# First edge on an ion-eroded ripple: a wrong derivation and its repair

**The attempt in section 2 is wrong.** It differentiates the sputter yield with respect to the angle of incidence where the derivative with respect to the slope is needed. For the model ripple of section 1 it predicts a first edge after 956 s. The correct time, derived in section 5, is 2893 s.

## 1. Premises and model

**Geometry.** Ions travel in the $-z$ direction with a uniform, constant flux $J$, counted per unit area perpendicular to the beam. The solid lies below the surface $z=h(x,t)$, which does not vary along $y$. The slope is $p=h_x$. The signed angle $\theta$ between the beam and the local surface normal obeys

$$\theta=\arctan p,\qquad \frac{d\theta}{dp}=\frac{1}{1+p^2}=\cos^2\theta. \tag{1}$$

Subscripts $x$, $t$ and $\theta$ denote derivatives, with angles in radians, and a prime denotes $d/dp$. The initial height, slope and angle at position $x_0$ are $h_0$, $p_0$ and $\theta_0$. A part of the surface is called convex where $h_{xx}<0$ and concave where $h_{xx}>0$.

**Premises.**

1. The yield $Y$, in atoms removed per incident ion, is a smooth function of $\theta$ alone.
2. Each ion acts at its point of first impact. Erosion by reflected ions, redeposition, surface diffusion and flow are left out.
3. The solid has a uniform, constant number density of atoms $n$.
4. The initial profile is smooth and single-valued, so no part of it shadows another, and its slope is periodic.

A strip of width $dx$ receives $J\,dx$ ions per unit time and unit length along $y$, and loses $JY\,dx$ atoms. Its height therefore falls according to

$$h_t=-V(p),\qquad V(p)=\frac{J}{n}\,Y(\arctan p). \tag{2}$$

$V$ is the speed of descent along the beam; the speed along the surface normal is $V\cos\theta$. The **first edge** is defined to form at the earliest time at which $h_{xx}$ becomes unbounded while the slope stays finite.

**Model solid.** The setting is a shallow ripple on GaAs under 500 eV Ar$^+$ at a current density of 1 mA/cm². We represent the target by a model solid with one kind of atom, an assumed density $n$ = 4.4 × 10²² cm⁻³ and the assumed yield

$$Y=Y_0\,s^2e^{1-s},\qquad s=\sec\theta=\sqrt{1+p^2}, \tag{3}$$

with an assumed normal-incidence value $Y_0$ = 1. The ion energy enters through this assumed yield, and every number below belongs to the model and is no measured property of GaAs. Since $dY/ds=Y_0\,s(2-s)e^{1-s}$, the yield peaks at $s=2$, or $\theta$ = 60°. The flux is $J$ = 6.24 × 10¹⁵ cm⁻² s⁻¹, and a plane facing the beam descends at $V_0=JY_0/n$ = 1.42 nm/s.

**Ripple.** The mean surface is tilted so that the beam meets it at $\alpha$ = 30°. With $\bar p=\tan\alpha$, $k=2\pi/\lambda$ and the phase $\varphi=kx_0$,

$$h_0=\bar p\,x_0+a\cos\varphi,\qquad p_0=\bar p-\varepsilon\sin\varphi,\qquad \frac{dp_0}{dx_0}=-ak^2\cos\varphi. \tag{4}$$

The amplitude $a$ = 2 nm is measured along the beam and the period $\lambda$ = 300 nm across it. The slope amplitude is $\varepsilon=ak$ = 0.0419, so the local angle runs from 28.2° to 31.8°. We call $\varphi=0$ the crest and $\varphi=\pi$ the trough. Times are expressed through $\tau=1/(V_0ak^2)$ = 804 s.

## 2. The wrong attempt

*Equations labelled W belong to the wrong attempt and are not to be reused.*

**Step 1.** Write the erosion law as $h_t=-(J/n)\,Y(\theta)$.

**Step 2.** Differentiate with respect to $x$ to get an equation for the slope, taking the derivative of the yield from the curve of $Y$ against $\theta$:

$$p_t+\frac{J}{n}\,Y_\theta\,p_x=0. \tag{W1}$$

**Step 3.** By (W1), each value of the slope travels horizontally at a constant speed $c_w$:

$$x=x_0+c_w t,\qquad c_w=\frac{J}{n}\,Y_\theta(\theta_0). \tag{W2}$$

**Step 4.** Neighbouring trajectories meet when $\partial x/\partial x_0=0$. From (W2) and (1),

$$\frac{\partial x}{\partial x_0}=1+t\,\frac{J}{n}\,Y_{\theta\theta}\cos^2\theta_0\,\frac{dp_0}{dx_0},$$

so the first meeting is at

$$t_w=\frac{1}{\max\limits_{x_0}\left[-\dfrac{J}{n}\,Y_{\theta\theta}\cos^2\theta_0\,\dfrac{dp_0}{dx_0}\right]}. \tag{W3}$$

**Step 5.** For the yield (3), $ds/d\theta=sp$ and $dp/d\theta=s^2$ give

$$Y_\theta=Y_0\,p\,s^2(2-s)e^{1-s},\qquad Y_{\theta\theta}\cos^2\theta=Y_0\,g_w(s),$$

$$g_w(s)=\left(s^4-6s^3+5s^2+5s-4\right)e^{1-s}. \tag{5}$$

Inserting the ripple (4), with $s_0=\sqrt{1+p_0^2}$, gives

$$t_w=\frac{\tau}{\max\limits_\varphi\,[\,g_w(s_0)\cos\varphi\,]}. \tag{W4}$$

The maximum is 0.841, reached at $\varphi$ = 0.048 rad.

**Wrong answer:** the first edge forms after 956 s.

## 3. The symptom

The attempt predicts edges at times when the surface is still smooth. Steps 1 to 4 make no use of the form of $Y$, so they can be tried on yields for which (2) has a solution in closed form. The ripple itself can be tested without differentiating the yield at all.

### A profile that slides rigidly is given an edge

Over the slopes present in the ripple, take the test law $V=V_a+up=V_a+u\tan\theta$, with positive constants $V_a$ and $u$. The function

$$h(x,t)=h_0(x-ut)-V_a t$$

has $h_t=-uh_x-V_a$ and so solves (2). The ripple moves sideways and downward with its shape unchanged, and no edge forms at any time.

For the same law, (W2) gives $c_w=u\sec^2\theta_0=u(1+p_0^2)$. Steeper parts would then overtake flatter ones, with

$$\frac{\partial x}{\partial x_0}=1+2u\,p_0\,\frac{dp_0}{dx_0}\,t.$$

At the crest this vanishes at $t=1/(2u\bar p\,ak^2)$. The attempt thus predicts an edge in finite time on a profile that keeps its shape, which is enough to refute it.

### A circular arc collapses too soon

Take the test law $Y=Y_0\sec\theta$. The normal speed $V\cos\theta$ then equals $V_0$ everywhere, and a convex circular arc of initial radius $\rho$ evolves as

$$h=\sqrt{(\rho-V_0t)^2-x^2}.$$

This solves (2), because $h_t=-V_0(\rho-V_0t)/h=-V_0\sec\theta$. The curvature is the same at all points of the arc and diverges at $t=\rho/V_0$.

On this arc $\sin\theta_0=-x_0/\rho$, so $d\theta_0/dx_0=-1/(\rho\cos\theta_0)$. The attempt uses $c_w=V_0\sec\theta_0\tan\theta_0$, whose derivative with respect to $\theta_0$ is $V_0(1+\sin^2\theta_0)/\cos^3\theta_0$. Its trajectories therefore meet at

$$t=\frac{\rho}{V_0}\,\frac{\cos^4\theta_0}{1+\sin^2\theta_0}.$$

This is right at the apex, where $\theta_0=0$, and too early at every other point. At $\theta_0$ = 30° it is 0.45 of the true time. The fault must therefore be one that disappears where the beam meets the surface along its normal.

### The ripple, cut into facets, lasts longer

Return to the yield (3). Replace a short piece of the convex part of the ripple by three adjacent straight facets of horizontal width $\Delta$. Their slopes $p_1$, $p_2$, $p_3$ are the values of the initial slope at $x_0-\Delta$, $x_0$ and $x_0+\Delta$. By (2), facet $i$ lies on the line $h=p_ix+b_i-V(p_i)\,t$, with $b_i$ constant. Equating the heights of two neighbouring lines shows that their intersection moves horizontally at

$$u_{ij}=\frac{V(p_j)-V(p_i)}{p_j-p_i}. \tag{6}$$

The middle facet has width $\Delta-(u_{12}-u_{23})\,t$. It vanishes, and its two neighbours meet, at

$$t_f=\frac{\Delta}{u_{12}-u_{23}}.$$

Minimising over $x_0$ gives 2894.7 s with 100 facets per period and 2893.1 s with 200. These times use values of the yield and none of its derivatives. They agree with each other to better than one per cent, and the second is 3.03 times the answer of the attempt.

## 4. The faulty line

The fault is (W1). The yield depends on $x$ through $\theta$, and $\theta$ depends on $x$ through $p$. The chain rule has two links:

$$\frac{\partial Y}{\partial x}=Y_\theta\,\frac{d\theta}{dp}\,p_x=Y_\theta\cos^2\theta\;p_x.$$

Step 2 dropped the factor $d\theta/dp=\cos^2\theta$. Equation (6) shows the same thing: the speed of an intersection is a difference in $V$ divided by a difference in **slope**, and it tends to $V'(p)$ as the two slopes merge. The dropped factor is dimensionless, so a check of units cannot reveal it. It equals 1 at $\theta=0$, which explains the correct result at the apex of the arc.

Taking $\theta$ as the unknown does not remove the factor. Since $p_t=\sec^2\theta\;\theta_t$, the derivative of (2) with respect to $x$ becomes

$$\theta_t+\frac{J}{n}\,Y_\theta\cos^2\theta\;\theta_x=0,$$

with the same speed $(J/n)Y_\theta\cos^2\theta$.

Steps 3 to 5 follow correctly from (W1), but they carry the wrong speed and then differentiate it:

$$c_w=(1+p^2)\,V',\qquad \frac{dc_w}{dp}=(1+p^2)\,V''+2p\,V'. \tag{7}$$

The derivative contains two errors. The true term $V''$ is multiplied by $1+p^2$, and a term $2pV'$ is added that survives when $V''=0$. For the sliding profile this added term is $2pu$, the source of the false edge in section 3.

The wrong speed also makes the attempt inconsistent with itself. Suppose a point moves horizontally at some speed $c(p_0)$, stays on the surface and keeps its slope $p_0$. By (2) its height changes at the rate $h_t+p_0c=p_0c-V$, so such points trace the curve

$$x=x_0+c\,t,\qquad h=h_0+(p_0c-V)\,t.$$

This curve has the slope $p_0$ that its points are supposed to carry if $\partial h/\partial x_0=p_0\,\partial x/\partial x_0$. Differentiation gives

$$\frac{\partial h}{\partial x_0}-p_0\,\frac{\partial x}{\partial x_0}=t\,(c-V')\,\frac{dp_0}{dx_0}. \tag{8}$$

Wherever the initial profile is curved, consistency requires $c=V'$. With $c=c_w$ the right side is $t\,p_0^2\,V'\,dp_0/dx_0$, which is nonzero for $t>0$ at the crest of the tilted ripple.

## 5. The mended derivation

Differentiate (2) with respect to $x$, treating $V$ as a function of the slope:

$$p_t+V'(p)\,p_x=0. \tag{9}$$

Along a path with $dx/dt=V'(p)$, the slope changes at the rate $p_t+V'p_x=0$. Each slope is therefore kept along its path, and the path is straight:

$$x=x_0+V'(p_0)\,t,\qquad h=h_0+\left[p_0V'(p_0)-V(p_0)\right]t. \tag{10}$$

The spacing of neighbouring paths, relative to its initial value, is

$$D=\frac{\partial x}{\partial x_0}=1+t\,V''(p_0)\,\frac{dp_0}{dx_0}.$$

While $D>0$ everywhere, each $x$ belongs to one $x_0$, and (10) defines a single-valued profile. Its slope is $p_0$, because the right side of (8) vanishes for $c=V'$. Its rate of change at fixed $x$ is $dh/dt-p_0\,dx/dt=-V(p_0)$, so it solves (2). Its second derivative is

$$h_{xx}=\frac{dp_0/dx_0}{D}. \tag{11}$$

The slope remains within its initial range, whereas $h_{xx}$ diverges where $D$ reaches zero. At a given $x_0$, $D$ falls linearly in time if $-V''\,dp_0/dx_0$ is positive. The first edge therefore forms at

$$\boxed{\;t_*=\frac{1}{\max\limits_{x_0}\left[-V''(p_0)\,\dfrac{dp_0}{dx_0}\right]}\;} \tag{12}$$

provided that this maximum is positive. If it is not, $D\ge1$ at all times and the profile stays smooth. The result holds under premises 1 to 4, and (10) describes the surface for $t<t_*$. By (12), the edge arises on a convex part if $V''>0$ there and on a concave part if $V''<0$.

For a yield given as a function of angle, apply $d/dp=\cos^2\theta\;d/d\theta$ once and then again:

$$V'=\frac{J}{n}\cos^2\theta\;Y_\theta,\qquad V''=\frac{J}{n}\cos^4\theta\left(Y_{\theta\theta}-2\tan\theta\;Y_\theta\right). \tag{13}$$

**The two test laws.** The sliding profile has $V''=0$, so (12) predicts no edge. For the arc, $V=V_0\sqrt{1+p^2}$ gives $V''=V_0\cos^3\theta_0$, and $dp_0/dx_0=-1/(\rho\cos^3\theta_0)$. The bracket in (12) equals $V_0/\rho$ at every point, and $t_*=\rho/V_0$, as required.

**The ripple.** For the yield (3), $ds/dp=p/s$ gives

$$V'=V_0\,p\,(2-s)\,e^{1-s},\qquad V''=V_0\,g(s),$$

$$g(s)=\frac{s^3-4s^2+s+3}{s}\,e^{1-s}. \tag{14}$$

With (4), equation (12) becomes

$$t_*=\frac{\tau}{\max\limits_\varphi\,[\,g(s_0)\cos\varphi\,]}. \tag{15}$$

The function $g$ is positive for all slopes of this ripple, so the maximum lies on the convex part. It is 0.278, reached at $\varphi$ = 0.25 rad.

**Correct answer:** the first edge forms after $t_*$ = 2893 s. The finer of the two facet calculations agrees with this to better than one part in a thousand.

## 6. The size of the error

For the ripple of section 1 the two calculations compare as follows. The position of the edge follows from (W2) or (10), for the path that starts nearest the crest at $x=0$.

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Horizontal speed of the slope $\bar p$ (nm/s) | 0.791 | 0.593 |
| Time of the first edge (s) | 956 | 2893 |
| Starting phase of the path that reaches the edge (rad) | 0.048 | 0.25 |
| Position $x$ of the edge (nm) | 756 | 1716 |
| Descent $V(\bar p)\,t$ of a plane of the mean slope by that time (nm) | 1548 | 4687 |

The attempt overestimates the speed by the factor $\sec^2\alpha$ = 1.33. Its time is too short by a factor of 3.03, an error of 67 %. At $t_w$ the smallest value of $D$ on the true surface is $1-t_w/t_*$ = 0.670. By (11), $h_{xx}$ has then grown along any path by a factor of at most 1.49, and the surface is smooth.

Equation (7) shows why the error in the time exceeds the error in the speed. At the mean slope the true coefficient is $g$ = 0.268. The factor $1+\bar p^2$ raises it to 0.357, and the false term $2\bar pV'/V_0$ adds 0.483, which gives $g_w$ = 0.840. The false term is the larger of the two contributions.

### A shallower ripple does not remove the error

As $\varepsilon\to0$, $s_0$ tends to $\sec\alpha$ across the whole ripple. Provided that $g$ and $g_w$ are nonzero there, (15) and (W4) reduce to

$$\frac{t_*}{\tau}\to\frac{1}{|g(\sec\alpha)|},\qquad \frac{t_w}{\tau}\to\frac{1}{|g_w(\sec\alpha)|}. \tag{16}$$

The edge starts from the crest if the coefficient is positive and from the trough if it is negative. By (13), the ratio of the times tends to

$$\frac{t_w}{t_*}\to\left|\cos^2\alpha-\sin2\alpha\;\frac{Y_\theta}{Y_{\theta\theta}}\right|_{\theta=\alpha}, \tag{17}$$

which contains neither the amplitude, the period nor the flux. The next table evaluates (16) at several tilts, with the value of $\tau$ from section 1.

| $\alpha$ | $g$ | $g_w$ | $t_*$ (s) | $t_w$ (s) | $t_w/t_*$ | True site | Site in the attempt |
|---|---|---|---|---|---|---|---|
| 0° | 1.000 | 1.000 | 804 | 804 | 1.000 | crest | crest |
| 20° | 0.652 | 0.971 | 1233 | 828 | 0.671 | crest | crest |
| 30° | 0.268 | 0.840 | 3001 | 957 | 0.319 | crest | crest |
| 40° | -0.162 | 0.445 | 4971 | 1805 | 0.363 | trough | crest |
| 60° | -0.552 | -2.207 | 1456 | 364 | 0.250 | trough | trough |

At 30° the limiting value of $t_*$ exceeds the result of (15) for the finite amplitude by 3.7 %.

**Normal incidence hides the slip.** For $\alpha=0$ and the amplitude and period of section 1, both maxima lie at the crest, where $p_0=0$ and $g=g_w=1$. Both calculations give $\tau$, so comparing the edge times at this tilt cannot tell them apart.

**The slip persists at the peak of the yield.** At 60°, $Y_\theta=0$ and both calculations give zero speed for the mean slope. Equation (17) nevertheless leaves $t_w/t_*=\cos^2\alpha=1/4$.

**The slip can put the edge on the wrong part of the ripple.** For $1<s<2$, $g$ and $g_w$ each change sign once. The zero of $g$, the inflection of the yield plotted against slope, lies at $\theta$ = 36.2°. The zero of $g_w$, the inflection of the yield plotted against angle, lies at 45.7°. For tilts between these angles $g<0<g_w$. In the shallow limit the attempt then predicts a sharp ridge growing from the crest, while the solution of (2) forms a sharp groove from the trough.

The two coefficients start together at normal incidence, but $g$ falls through zero at 36.2° while $g_w$ stays positive up to 45.7°, so between the marked tilts they put the edge on opposite parts of the ripple. The curves are $g(\sec\alpha)$ from (14) and $g_w(\sec\alpha)$ from (5), plotted against the tilt $\alpha$ for the yield (3). By (16), each calculation gives a shallow ripple its first edge after $\tau$ divided by the magnitude of its coefficient.

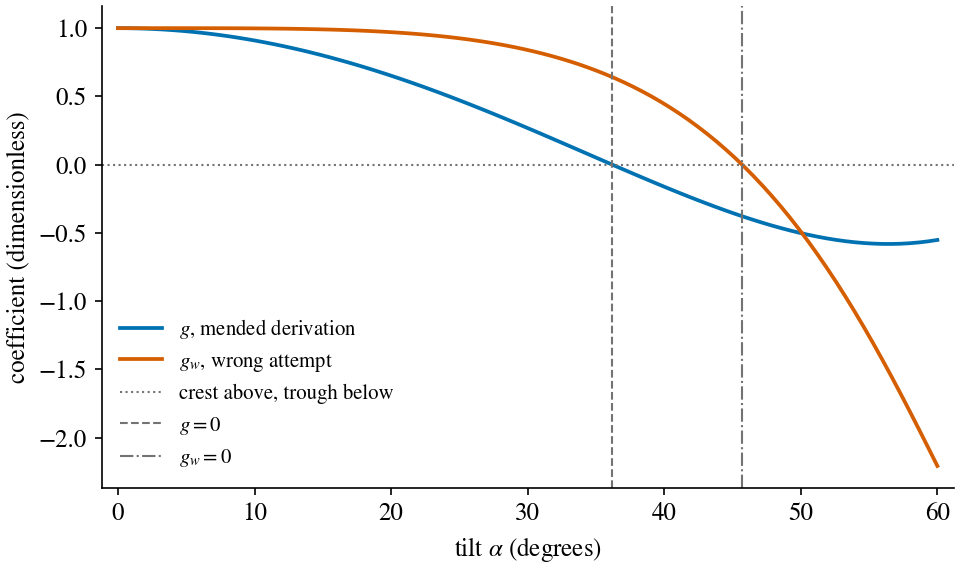

